DOMINANT CARRIER ENERGY AND BARRIER CEILING IN MULTIPHONON CAPTURE

Student: Most electrons sit near the band edge E_C, so the barrier for capture into an oxide trap must be the one seen from E_C. Why integrate over energy?

Lecturer: Because a hotter electron is rarer but can meet a lower barrier. Let me fix the premises. Electrons follow Boltzmann statistics. The lattice is classical, and the empty and filled trap have equal parabolas along one coordinate q, displaced by q₀. E_R is the relaxation energy, the height of either parabola at distance q₀ from its minimum. E_T is the energy difference between the two minima. Write Δ = E_T − E_C ≥ 0 and ε = E − E_C ≥ 0 for the electron energy. With energies counted from E_C,

empty trap plus electron: ε + E_R (q/q₀)²
filled trap: Δ + E_R (q/q₀ − 1)²

They cross at q/q₀ = (E_R + Δ − ε)/(2E_R), so the multiphonon barrier is

b(ε) = (E_R + Δ − ε)²/(4E_R).

Student: At ε = 0 that is my barrier, B = (E_R + Δ)²/(4E_R).

Lecturer: Yes. Now add the Boltzmann cost ε of finding the electron there, and complete the square:

Φ(ε) = ε + b(ε) = Δ + (ε − Δ + E_R)²/(4E_R).

If Δ > E_R, the minimum lies at ε = Δ − E_R, which means E = E_T − E_R. There Φ = Δ. If Δ ≤ E_R, Φ rises from ε = 0 onward, the edge wins, and its value is B.

Student: I would have guessed electrons level with the trap, at E = E_T. Their barrier is a mere E_R/4.

Lecturer: Their total cost is Δ + E_R/4, which is more than Δ. At E_T + E_R the barrier vanishes, yet the total is Δ + E_R. For Δ ≥ E_R the optimum crosses at q = q₀, the minimum of the filled parabola. No crossing point can lie below that minimum, so no route costs less than Δ.

Student: Then what is the ceiling?

Lecturer: The barrier b of the dominant electron. It equals B for Δ ≤ E_R, grows to E_R at Δ = E_R, and stays at E_R for every higher level. The remaining cost, Δ − E_R, is paid by the electron's energy.

Student: Can dimensional analysis tell me where this changes over?

Lecturer: It reduces the variables. Three energies, Δ, E_R and kT, form two ratios, r = Δ/E_R and τ = kT/E_R. Take the slowly varying prefactor as constant in energy and temperature, and split off exp[−(E_C − E_F)/kT], where E_F is the Fermi level. The capture rate is then proportional to

J = ∫₀^∞ exp(−Φ/kT) dε = √(πE_R kT) · e^(−Δ/kT) · [1 + erf(x)],
x = (Δ − E_R)/(2√(E_R kT)) = (r − 1)/(2√τ).

The integrand is a Gaussian of standard deviation √(2E_R kT), cut off at the band edge. The crossover is centred on x = 0, and I take |x| = 1 as its borders.

Student: Start with temperature. Cold first.

Lecturer: For x ≫ 1, use 1 + erf(x) ≈ 2 − e^(−x²)/(√π x):

Δ > E_R: J ≈ 2√(πE_R kT) · e^(−Δ/kT) · [1 − e^(−x²)/(2√π x)].

For x ≪ −1, the large-argument series of erfc(−x) gives

Δ < E_R: J ≈ [2E_R kT/(E_R − Δ)] · e^(−B/kT) · [1 − 2E_R kT/(E_R − Δ)²].

When hot, |x| ≪ 1, and expanding erf gives

J ≈ √(πE_R kT) · e^(−Δ/kT) · [1 + (Δ − E_R)/√(πE_R kT)].

For Δ ≠ E_R the border between cold and hot is kT_x = (Δ − E_R)²/(4E_R).

Student: And the trap level?

Lecturer: Let E(0) be the minimum of Φ, the activation energy in the exponent. For a low level,

E(0) = B = E_R/4 + Δ/2 + Δ²/(4E_R).

It starts with slope 1/2 in Δ. Above Δ = E_R, E(0) = Δ with slope 1. Value and slope match at the junction, while the second derivative drops from 1/(2E_R) to zero. Temperature spreads the junction over |Δ − E_R| ≈ 2√(E_R kT). For large Δ the cold result for Δ > E_R applies, with its exponentially small correction.

Student: Now E_R. Surely a small relaxation energy makes the edge barrier small?

Lecturer: The reverse, at fixed Δ > 0. As E_R → 0, B = Δ²/(4E_R) + Δ/2 + E_R/4 diverges. The integral avoids it: the dominant energy moves up to E_T − E_R, the exponent remains Δ, and J ≈ 2√(πE_R kT) · e^(−Δ/kT), with the same bracket as before. For large E_R, expand the cold result for Δ < E_R:

J ≈ 2kT · e^(−B/kT) · [1 + (Δ − 2kT)/E_R].

Setting |x| = 1 gives a quadratic in √E_R, so the borders at fixed Δ and T are

E_R = [√(Δ + kT) ∓ √(kT)]².

Student: Numbers, please. A trap in SiO₂ beside 4H-SiC.

Lecturer: Treat it as a model trap with an assumed E_R = 0.3 eV and an assumed level Δ = 0.4 eV above the conduction band edge, at 300 K. The results are the model's.

Favoured energy, E_T − E_R: 0.100 eV above E_C
Exponent Δ: 0.4 eV
Edge barrier B: 0.408 eV
Standard deviation √(2E_R kT): 0.125 eV
Crossover variable x: 0.568
Border temperature T_x: 96.7 K
Borders in E_R: 0.242 eV and 0.662 eV

Student: The two activation energies differ by 8.33 meV. You made all this fuss for that?

Lecturer: For this level the objection is fair. Since B − Δ = kT x², putting B in the exponent with the same prefactor divides the rate by e^(x²) = 1.38. The trap lies inside the crossover, and the Gaussian is wider than the distance of its peak from the edge. The cut-off therefore shifts the mean energy of captured electrons:

⟨ε⟩ = Δ − E_R + 2√(E_R kT) · G, with G = e^(−x²)/(√π [1 + erf(x)]).

This gives 0.146 eV, above the peak.

Student: So would an Arrhenius plot of J return Δ?

Lecturer: Its local slope also contains the temperature dependence of the integral. Differentiate ln J, using dx/d(1/kT) = x kT/2:

E_A = −d ln J/d(1/kT) = Δ + kT/2 − kT x G.

Here E_A = 0.409 eV, larger than both Δ and B. Reading this slope as an edge barrier would be a mistake. In the cold limit E_A tends to Δ + kT/2 for Δ > E_R, and to B + kT for Δ < E_R.

Student: Show me a level where the choice matters.

Lecturer: Keep E_R and T, and raise the assumed level to Δ = 0.9 eV. Then x = 3.41, outside the crossover. The edge formula gives B = 1.20 eV, while the exponent is Δ = 0.9 eV. Using B with the same prefactor would make the rate too small by a factor of 1.10 × 10⁵. The favoured electrons lie 0.600 eV above E_C, and their multiphonon barrier is still E_R = 0.3 eV.

Up to Δ = E_R the three curves coincide; above it the edge barrier B climbs ever more steeply, the exponent E(0) follows Δ, and the barrier b of the dominant electron stays at its ceiling E_R. All three are plotted against the trap level Δ, with E_R held at 0.3 eV.

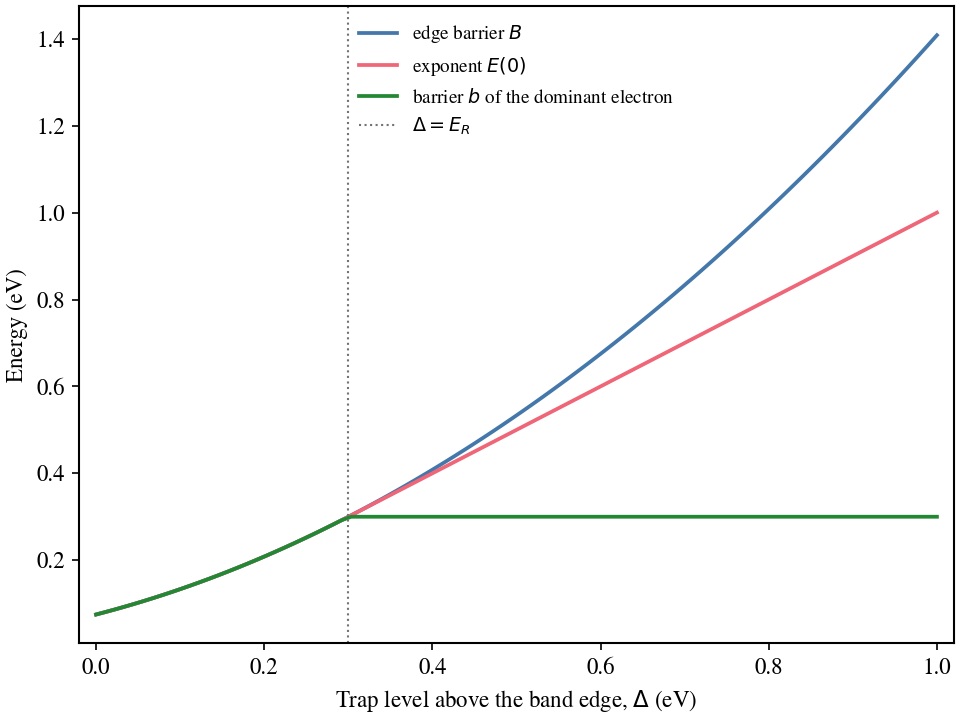

Student: So I compare Δ with E_R first, then the difference with 2√(E_R kT).

Lecturer: Yes. The first comparison selects the exponent: B below E_R, Δ above it. The second tells you whether a cold limit suffices or the error function must stay.